## Miscut and the distortion of a coherent (001) layer

The tetragonal distortion and the biaxial modulus of a coherent cubic layer are derived for a surface normal along [001]. Here that assumption is dropped and the other premises are kept: the substrate is cubic and rigid, the interface is a plane without dislocations, and the layer is laterally unbounded, uniformly strained and linearly elastic, with a traction-free surface. Strains and rotations are taken to first order in the misfit

$$e=\frac{a_s-a_f}{a_f},$$

where $a_s$ and $a_f$ are the lattice parameters of the substrate and of the unstrained layer. Tension is positive.

### Where the orientation enters

Let the indices 1, 2, 3 refer to the cube axes, with no summation over repeated indices. Hooke's law is

$$\sigma_{ii}=C_{12}\,\mathrm{tr}\,\varepsilon+(C_{11}-C_{12})\,\varepsilon_{ii},\qquad \sigma_{ij}=2C_{44}\,\varepsilon_{ij}\quad(i\ne j).\tag{1}$$

Coherence fixes the strain in the interface plane, and the free surface requires $\sigma\mathbf n=0$, where $\mathbf n$ is the unit normal. For $\mathbf n$ along [001] both conditions refer to the cube axes. The first reads $\varepsilon_{11}=\varepsilon_{22}=e$ and $\varepsilon_{12}=0$, the second $\sigma_{13}=\sigma_{23}=\sigma_{33}=0$. All shear strains then vanish and $C_{44}$ drops out. From $\sigma_{33}=C_{11}\varepsilon_{33}+2C_{12}e=0$ follow the normal strain $\varepsilon_\perp=\varepsilon_{33}$ and the in-plane stress:

$$\varepsilon_\perp=-\frac{2C_{12}}{C_{11}}\,e,\qquad \sigma_{11}=\sigma_{22}=M_0e,\qquad M_0=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}}.\tag{2}$$

The energy density is $\tfrac12(\sigma_{11}+\sigma_{22})e$, so a layer of thickness $h$ stores $M_0he^2$ per unit area. The orientation has thus entered twice, in the strain components that the substrate fixes and in the stress components that the surface releases.

### A layer with arbitrary normal

The lattice of a coherent layer follows from that of the substrate by a uniform deformation that leaves every vector in the interface unchanged. Such a deformation has the form $F=I+\mathbf v\otimes\mathbf n$, with $I$ the unit tensor and $\mathbf v$ a vector to be found. The unstrained layer is brought to this state by a dilation $1+e$ followed by $F$, so its strain is

$$\varepsilon_{ij}=e\,\delta_{ij}+\tfrac12(v_in_j+v_jn_i).\tag{3}$$

Introduce the abbreviations

$$B=C_{11}+2C_{12},\quad P=C_{12}+C_{44},\quad D=C_{11}-C_{12}-2C_{44},\quad Q=C_{44}+D.$$

They satisfy $P+Q=C_{11}$, and $D$ vanishes for an isotropic solid. We take $Q>0$, as holds for the constants used below, so that $C_{44}+Dn_i^2$ is positive for every direction. Inserting (3) into (1) turns $\sigma\mathbf n=0$ into

$$(C_{44}+Dn_i^2)\,v_i=-\left(Be+P\,\mathbf v\cdot\mathbf n\right)n_i .$$

Divide by the bracket on the left, multiply by $n_i$ and sum over $i$. This gives one linear equation for $\mathbf v\cdot\mathbf n$, with the solution

$$\mathbf v\cdot\mathbf n=-Bge,\qquad g=\frac{S}{1+PS},\qquad S=\sum_{i=1}^3\frac{n_i^2}{C_{44}+Dn_i^2}.\tag{4}$$

Substituting back,

$$v_i=-\frac{Be\,n_i}{(1+PS)(C_{44}+Dn_i^2)}.\tag{5}$$

The strain along the normal is $e+\mathbf v\cdot\mathbf n$. Since the normal stress vanishes, the mean of the two in-plane normal stresses is $\tfrac12\mathrm{tr}\,\sigma=\tfrac12B(3e+\mathbf v\cdot\mathbf n)$. Writing this mean as $Me$ defines the biaxial modulus for any orientation:

$$\varepsilon_{nn}=(1-Bg)\,e,\qquad M=\tfrac12B\,(3-Bg).\tag{6}$$

The energy density is $\tfrac12(e\,\mathrm{tr}\,\sigma+\mathbf v\cdot\sigma\mathbf n)$. Its second term is zero, so the energy per unit area keeps the form $Mhe^2$. For $\mathbf n$ along [001], $S=1/Q$ and $g=1/C_{11}$, and (6) reduces to (2).

### The first corrections

Let the normal be inclined by a miscut angle $\theta$, in radians, from the [001] unit vector $\mathbf z$ toward a unit vector $\mathbf u$ in the (001) plane:

$$\mathbf n=\mathbf u\sin\theta+\mathbf z\cos\theta .$$

By (4), $S$ is even in $\theta$. By (5), $v_3$ is then even and $v_u=\mathbf v\cdot\mathbf u$ is odd. With $1+PS=C_{11}/Q$ at $\theta=0$,

$$v_3=-\frac{B}{C_{11}}\,e+O(\theta^2),\qquad v_u=-\frac{BQ}{C_{11}C_{44}}\,e\,\theta+O(\theta^3).$$

**Shear of the cell.** Equation (3) gives the shear $\gamma=2\varepsilon_{u3}$ between $\mathbf u$ and [001]. Using $Q+C_{44}=C_{11}-C_{12}$,

$$\gamma=v_u\cos\theta+v_3\sin\theta=-\frac{M_0}{C_{44}}\,e\,\theta+O(\theta^3).\tag{7}$$

The angle between these two lattice directions becomes $\pi/2-\gamma$, so the cell is no longer tetragonal. The origin of the shear is the $\mathbf u$ component of the surface condition, $\sigma_{uu}\sin\theta+\sigma_{u3}\cos\theta=0$. It requires a shear stress $-M_0e\theta$ on the cube planes, and division by $C_{44}$ reproduces (7).

**Tilt of the lattice planes.** The deformation $F$ carries a plane with normal $\mathbf z$ into one with normal along $(F^{-1})^{\mathsf T}\mathbf z$, which is $\mathbf z-v_3\mathbf n$ to first order in $e$. The (001) planes of the layer are therefore tilted against those of the substrate by

$$\delta=-v_3\sin\theta=\frac{B}{C_{11}}\,e\,\theta+O(\theta^3).\tag{8}$$

A positive $\delta$ means that their normal turns toward the surface normal, which is the case for a layer in tension.

**Modulus and normal strain.** In $S$ put $n_1^2+n_2^2=\theta^2$ and $n_3^2=1-\theta^2$, both correct to second order. Then

$$S=\frac1Q+\frac{Q^2-C_{44}^2}{C_{44}Q^2}\,\theta^2+O(\theta^4).$$

Since $dg/dS=(1+PS)^{-2}$ equals $Q^2/C_{11}^2$ at $\theta=0$, and $Q^2-C_{44}^2=D(C_{11}-C_{12})$,

$$g=\frac1{C_{11}}+\frac{D\,(C_{11}-C_{12})}{C_{44}C_{11}^2}\,\theta^2+O(\theta^4).$$

With the dimensionless coefficient $k=-BD/(C_{11}C_{44})$, equation (6) becomes

$$M=M_0\left(1+\tfrac12k\theta^2\right)+O(\theta^4),\qquad \varepsilon_{nn}=\varepsilon_\perp+k\,\frac{C_{11}-C_{12}}{C_{11}}\,e\,\theta^2+O(\theta^4).\tag{9}$$

The shear and the tilt are of first order in the miscut, whereas the modulus, the energy and the normal strain change at second order. None of the leading coefficients depends on the direction of $\mathbf u$. The second-order terms are proportional to the anisotropy $D$, and the miscut raises the energy when $2C_{44}>C_{11}-C_{12}$. The shear and the tilt persist for $D=0$, because the axis of the distortion then follows $\mathbf n$ and is inclined to the cube axes.

### Size for a silicon–carbon layer on silicon

Consider $\mathrm{Si}_{0.99}\mathrm{C}_{0.01}$ of thickness 20 nm on Si(001), with the carbon fraction $x$ on substitutional sites. The compiled elastic constants of silicon (Oses 2018) are $C_{11}$ = 165.64 GPa, $C_{12}$ = 63.94 GPa and $C_{44}$ = 79.51 GPa. The model layer is assumed to have these same constants and a lattice parameter $a_f=a_s(1-\beta x)$, with an assumed coefficient $\beta$ = 0.4. The numbers that follow belong to this model.

The misfit is tensile, $e$ = 0.402 %. Without miscut, (2) gives $M_0$ = 180 GPa, a stress of 724 MPa, a normal strain of −0.310 % and an energy of 58.1 mJ/m². The anisotropy is $D$ = −57.3 GPa, so that $Q$ = 22.2 GPa and $k$ = 1.28.

The table lists the corrections for a miscut toward [110], computed from (4)–(8) without expansion in $\theta$.

| Miscut (degrees) | Shear $\gamma$ (mrad) | Tilt $\delta$ (mrad) | $M/M_0-1$ (%) | $\varepsilon_{nn}/\varepsilon_\perp-1$ (%) |
|---|---|---|---|---|
| 1 | −0.159 | 0.124 | 0.0195 | −0.0309 |
| 2 | −0.318 | 0.248 | 0.0778 | −0.124 |
| 4 | −0.636 | 0.496 | 0.311 | −0.494 |
| 8 | −1.28 | 0.986 | 1.24 | −1.97 |

At 4° the leading terms of (7)–(9) give $\gamma$ = −0.635 mrad and $\delta$ = 0.497 mrad, with relative changes of 0.311 % in the modulus and −0.495 % in the normal strain. Each agrees with its table entry to within 1 % of that entry. The last two columns contain no factor of $e$ and are therefore independent of the assumed $\beta$.

At this angle the stored energy rises by 0.181 mJ/m², and the rise in the modulus does not reach 1 % until the miscut is 7.19°. The shape of the cell responds more strongly: at 4° the magnitude of the shear is already 8.94 % of the tetragonal distortion $e-\varepsilon_\perp$, more than twenty times the relative change in the modulus.

The plot below shows the magnitudes of the four corrections for a miscut toward [110], computed with the silicon constants and without expansion in $\theta$; the shear and the tilt are divided by $e-\varepsilon_\perp$, so that no curve depends on the misfit. On the logarithmic axes the shear and the tilt rise with a slope close to 1, the changes in the normal strain and the modulus with a slope close to 2. The first-order pair remains the larger over the whole range, even beyond the marked miscut of 7.19°, where the modulus has risen by 1 %.

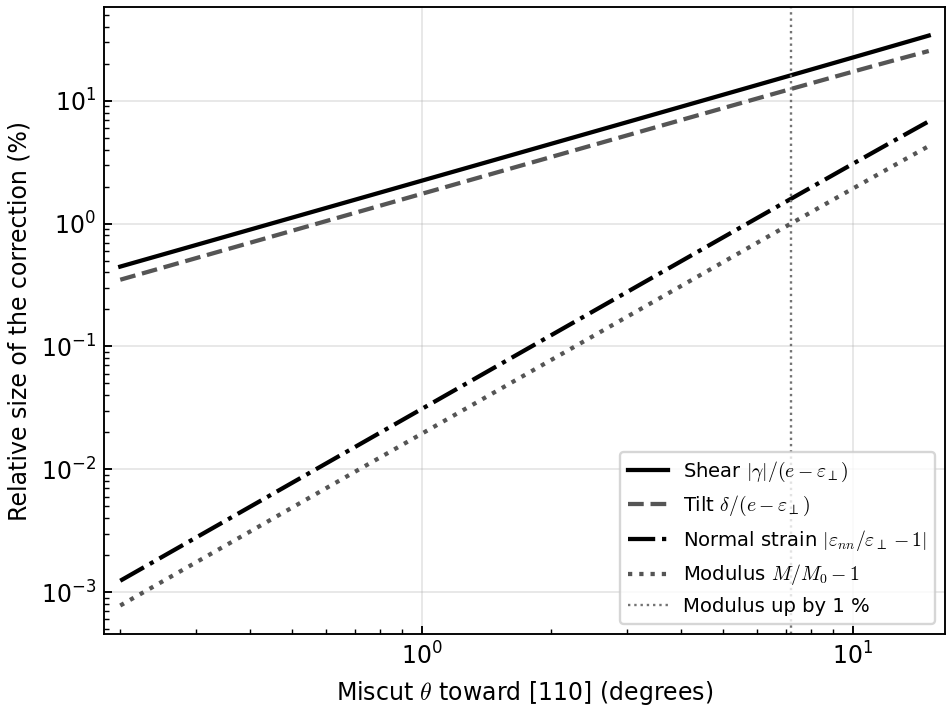

